# Multiphonon barrier for unequal defect curvatures

## 1. Premises and conventions

A border trap exchanges one hole with the channel. Two states of the combined system matter:

- **State 1:** neutral defect, hole at the valence band edge of the channel.
- **State 2:** positively charged defect, hole removed from the channel.

Hole capture is the transition 1 → 2. Hole emission is 2 → 1.

The atoms move along one configuration coordinate $z$. The total energies are the parabolas

$$V_1(z)=c_1z^2,\qquad V_2(z)=c_2(z-z_0)^2+D,\qquad c_1,c_2>0 .$$

The minimum of $V_1$ is the zero of energy. The axis is oriented so that $z_0>0$. The offset $D$ is the minimum of $V_2$ minus the minimum of $V_1$, and it may have either sign. Define

$$S=c_1z_0^2,\qquad R=\sqrt{c_1/c_2}>0,\qquad d=D/S,\qquad u=z/z_0 .$$

$S$ is the energy that state 1 has at the equilibrium configuration of state 2, since $V_1(z_0)=S$. The corresponding energy for state 2 is

$$V_2(0)-D=c_2z_0^2=S/R^2 .$$

So $R>1$ means that state 2 is softer than state 1, and $R<1$ means that it is stiffer.

Further premises:

- The nuclei are classical, and their positions are fixed during the electronic transition.
- The transition conserves energy, with no photon. It therefore takes place where $V_1(z)=V_2(z)$.
- The electronic coupling is weak, so it does not shift the parabolas or lower their crossing.

The **capture barrier** $E_{12}$ is the energy of the lower crossing, measured from the minimum of $V_1$. On the way from $z=0$ to a crossing, $V_1$ rises monotonically. The highest energy on that path is thus the crossing energy itself.

## 2. The crossing points

Set $V_1=V_2$ and divide by $c_2z_0^2$:

$$R^2u^2=(u-1)^2+\frac{D}{c_2z_0^2}.$$

Because $c_2z_0^2=S/R^2$, the last term is $R^2d$. Expanding the square and collecting terms gives

$$(R^2-1)u^2+2u-(1+R^2d)=0. \tag{1}$$

For $R\neq1$ this is a quadratic equation. A quarter of its discriminant is

$$1+(R^2-1)(1+R^2d)=R^2+R^2(R^2-1)d=R^2\left[1+(R^2-1)d\right].$$

Define its non-negative square root,

$$Q=R\sqrt{1+(R^2-1)d}. \tag{2}$$

The crossings are then

$$u_\pm=\frac{-1\pm Q}{R^2-1}. \tag{3}$$

They are real and distinct if $1+(R^2-1)d>0$. Written for each case, this condition is

- $R>1$: $\;D>-S/(R^2-1)$;
- $R<1$: $\;D<S/(1-R^2)$.

If the bracket is negative, the parabolas do not meet and no crossing barrier exists. If it is zero, they touch at one point. From here on $Q>0$.

## 3. Which crossing is lower

At a crossing the energy is $V_1=c_1z_0^2u^2=Su^2$. The lower crossing is the one with the smaller $|u|$. From (3),

$$|u_+|=\frac{|Q-1|}{|R^2-1|},\qquad |u_-|=\frac{Q+1}{|R^2-1|}.$$

Since $Q>0$, $|Q-1|<Q+1$. The root $u_+$ is therefore the lower crossing, for $R>1$ and for $R<1$ alike. Inserting it into $Su^2$ gives

$$\boxed{E_{12}=S\left[\frac{R\sqrt{1+(R^2-1)D/S}-1}{R^2-1}\right]^2}\qquad(R\neq1). \tag{4}$$

The upper crossing lies above it by

$$E_{\rm up}-E_{12}=S\,\frac{(Q+1)^2-(Q-1)^2}{(R^2-1)^2}=\frac{4SQ}{(R^2-1)^2}. \tag{5}$$

## 4. Equal curvatures

Numerator and denominator of $u_+$ both vanish as $R\to1$ at fixed $S$ and $D$. Multiply both by $Q+1$ and use, from the discriminant,

$$Q^2-1=(R^2-1)(1+R^2d).$$

The factor $R^2-1$ cancels:

$$u_+=\frac{1+R^2d}{1+Q}. \tag{6}$$

At $R=1$, $Q=1$, so $u_+\to(1+d)/2$ and

$$E_{12}\to S\left(\frac{1+d}{2}\right)^2=\frac{(S+D)^2}{4S}. \tag{7}$$

Equation (1) confirms this directly. At $R=1$ it is linear, $2u=1+d$, with one root. The second crossing has moved to infinity, since the numerator of $|u_-|$ tends to 2 while its denominator tends to zero.

## 5. Position of the crossing and the emission barrier

Write $u$ for $u_+$. Equation (6) shows that $u>0$ exactly when $D>-S/R^2$.

For the other side, (3) gives $1-u=(R^2-Q)/(R^2-1)$. Multiply numerator and denominator by $R^2+Q$ and use

$$R^4-Q^2=R^2\left[R^2-1-(R^2-1)d\right]=R^2(R^2-1)(1-d).$$

Hence

$$1-u=\frac{R^2(1-d)}{R^2+Q}, \tag{8}$$

and $u<1$ exactly when $D<S$. The lower crossing lies between the two minima if

$$-S/R^2<D<S. \tag{9}$$

Condition (9) also secures $Q>0$. For $R>1$ the bracket in (2) exceeds $1-(R^2-1)/R^2=1/R^2$. For $R<1$ it exceeds $1-(1-R^2)=R^2$.

Both states have the same energy at the crossing. Measured from the minimum of $V_2$, the emission barrier is

$$E_{21}=E_{12}-D=c_2(z-z_0)^2=\frac{S}{R^2}(1-u)^2. \tag{10}$$

**Check by exchange of labels.** The reverse process follows from (4) with $S\to S/R^2$, $R\to1/R$, $D\to-D$. The square root term becomes

$$\frac1R\sqrt{1+\left(\frac1{R^2}-1\right)\left(-R^2d\right)}=\frac1R\sqrt{1+(R^2-1)d}=\frac{Q}{R^2}.$$

The bracket in (4) becomes

$$\frac{Q/R^2-1}{1/R^2-1}=\frac{Q-R^2}{1-R^2}=1-u .$$

Multiplying its square by $S/R^2$ reproduces (10).

## 6. How the barrier responds to offset and curvature

From (3), the root $u=u_+$ satisfies

$$(R^2-1)u+1=Q. \tag{11}$$

**Offset.** Differentiate (1) with respect to $d$ at fixed $R$:

$$2\left[(R^2-1)u+1\right]\frac{\partial u}{\partial d}=R^2
\quad\Rightarrow\quad \frac{\partial u}{\partial d}=\frac{R^2}{2Q}.$$

With $E_{12}=Su^2$ and $D=Sd$,

$$\frac{\partial E_{12}}{\partial D}=\frac{R^2u}{Q}. \tag{12}$$

For emission, subtract 1 and use (11) in the form $R^2u-Q=u-1$:

$$\frac{\partial E_{21}}{\partial D}=-\frac{1-u}{Q}. \tag{13}$$

Under condition (9), lowering $D$ reduces the capture barrier and raises the emission barrier.

**Curvature.** Differentiate (1) with respect to $R^2$ at fixed $d$:

$$u^2-d+2Q\,\frac{\partial u}{\partial(R^2)}=0 .$$

The crossing condition gives $u^2-d=(1-u)^2/R^2$, so

$$\frac{\partial u}{\partial(R^2)}=-\frac{(1-u)^2}{2R^2Q}.$$

Since $\partial(R^2)/\partial R=2R$,

$$\frac{\partial E_{12}}{\partial R}=-\frac{2S\,u(1-u)^2}{RQ}. \tag{14}$$

Under condition (9) this is negative. At fixed $S$ and $D$, a stiffer state 2 (smaller $R$) has a higher capture barrier.

At $R=1$, insert $u=(1+d)/2$, $1-u=(1-d)/2$ and $Q=1$. The expansion about equal curvatures is

$$E_{12}=\frac{(S+D)^2}{4S}-(R-1)\frac{(S+D)(S-D)^2}{4S^2}+O\!\left((R-1)^2\right). \tag{15}$$

## 7. From the barrier to the lineshape factor

Let $M$ be the electronic matrix element, taken as independent of $z$. For weak coupling and classical nuclei, Fermi's golden rule gives the capture rate from the chosen hole state as

$$k_{12}=\frac{2\pi}{\hbar}|M|^2W,\qquad W=\left\langle\delta(V_1-V_2)\right\rangle_1 .$$

The average runs over the thermal distribution in state 1,

$$p(z)=\sqrt{\frac{c_1}{\pi k_BT}}\;e^{-c_1z^2/k_BT}.$$

The delta function selects the crossings and divides $p$ by the slope difference there:

$$V_1'-V_2'=2c_1z-2c_2(z-z_0)=2c_2z_0\left[(R^2-1)u+1\right].$$

By (3) the bracket is $+Q$ at $u_+$ and $-Q$ at $u_-$. Both crossings have the same absolute slope difference,

$$|V_1'-V_2'|=2c_2z_0Q=\frac{2SQ}{R^2z_0}.$$

With $\sqrt{c_1}\,z_0=\sqrt S$, the sum over both crossings is

$$W=\frac{R^2}{2Q\sqrt{\pi Sk_BT}}\left(e^{-E_{12}/k_BT}+e^{-E_{\rm up}/k_BT}\right)\qquad(R\neq1). \tag{16}$$

The prefactors are equal, so the upper crossing contributes less than the lower one by the factor $\exp[-(E_{\rm up}-E_{12})/k_BT]$, with the gap from (5). At $R=1$ the upper term is absent and $Q=1$:

$$W=\frac{1}{2\sqrt{\pi Sk_BT}}\exp\left[-\frac{(S+D)^2}{4Sk_BT}\right]. \tag{17}$$

## 8. Offset in an oxide field

Let the trap lie at depth $x$ in the oxide, measured from the channel interface. The field $F$ is uniform and counted positive when it points from the channel into the oxide. With the potential zero at the interface, the potential at the trap is $-Fx$.

State 2 has charge $+q$ at depth $x$. In state 1 the defect is neutral and the hole is at the interface, at potential zero. If the field leaves $c_1$, $c_2$ and $z_0$ unchanged,

$$D(F)=D_0-qFx. \tag{18}$$

Combining this with (12) gives

$$\frac{\partial E_{12}}{\partial F}=-qx\,\frac{R^2u}{Q}.$$

A positive field lowers the capture barrier under condition (9).

## 9. Illustration: model hydrogen bridge in amorphous SiO₂

A hydrogen bridge is a hydrogen atom between two silicon atoms, in the place of a bridging oxygen. The model assigns its neutral and positive charge states to states 1 and 2. The following parameters are assumed, so the results belong to the model:

- $S=$ 2 eV, $R=$ 0.7, and zero-field offset $D_0=$ 0.3 eV;
- trap depth $x=$ 1 nm.

The given conditions are $T=$ 400 K and an oxide field of either zero or $F=$ 0.5 V/nm.

**Offset.** The field lowers $D$ by $qFx=$ 0.500 eV. Both offsets satisfy condition (9).

**Barriers.** The first row below follows from (18), and equations (2), (3), (4) and (10) give the next four. The last row is the equal-curvature result (7) for the same $S$ and $D$.

| Quantity | Zero field | With field |
|---|---|---|
| $D$ (eV) | 0.3 | −0.200 |
| $Q$ | 0.673 | 0.718 |
| $u$ | 0.642 | 0.554 |
| $E_{12}$ (eV) | 0.824 | 0.613 |
| $E_{21}$ (eV) | 0.524 | 0.813 |
| $E_{12}$ at $R=1$ (eV) | 0.661 | 0.405 |

The stiffer positive state raises the capture barrier at both fields, as (14) requires. With the field on, the increase over the equal-curvature value is 0.208 eV.

The capture barrier $E_{12}$ is plotted against the offset $D$ at fixed $S=$ 2 eV, for the model value $R=$ 0.7, for equal curvatures, and for the reciprocal ratio $R=$ 1.43. At each offset below $S$, the barrier is higher the stiffer state 2 is. The three curves draw together as $D$ rises and meet at $D=S$, where the crossing lies at the minimum of state 2.

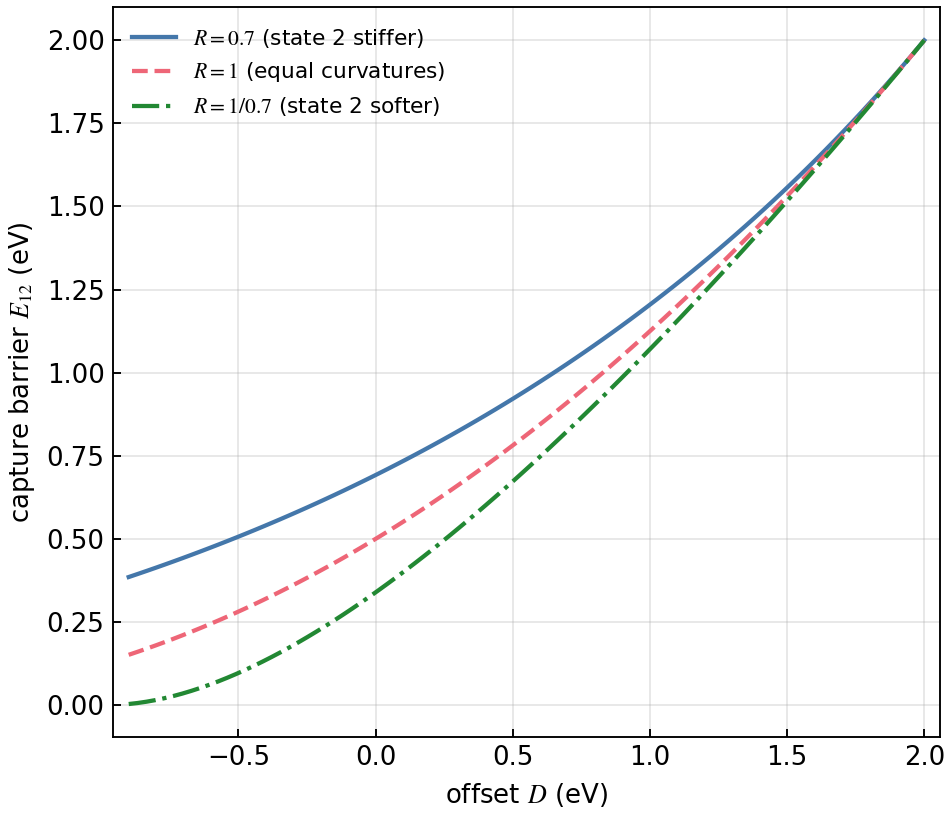

**Upper crossing.** With the field on, (5) places it above the lower one by 640 $k_BT$. The corresponding exponential suppresses its term in (16).

**Field acceleration.** From (16), the field multiplies the lineshape factor by

$$\frac{W(F)}{W(0)}=$$ 423.

Equal curvatures would give, from (17), a factor of 1690. At fixed $M$ these are also the ratios of the capture rates. In this model, the unequal curvatures both raise the barrier and weaken the acceleration of capture by the field.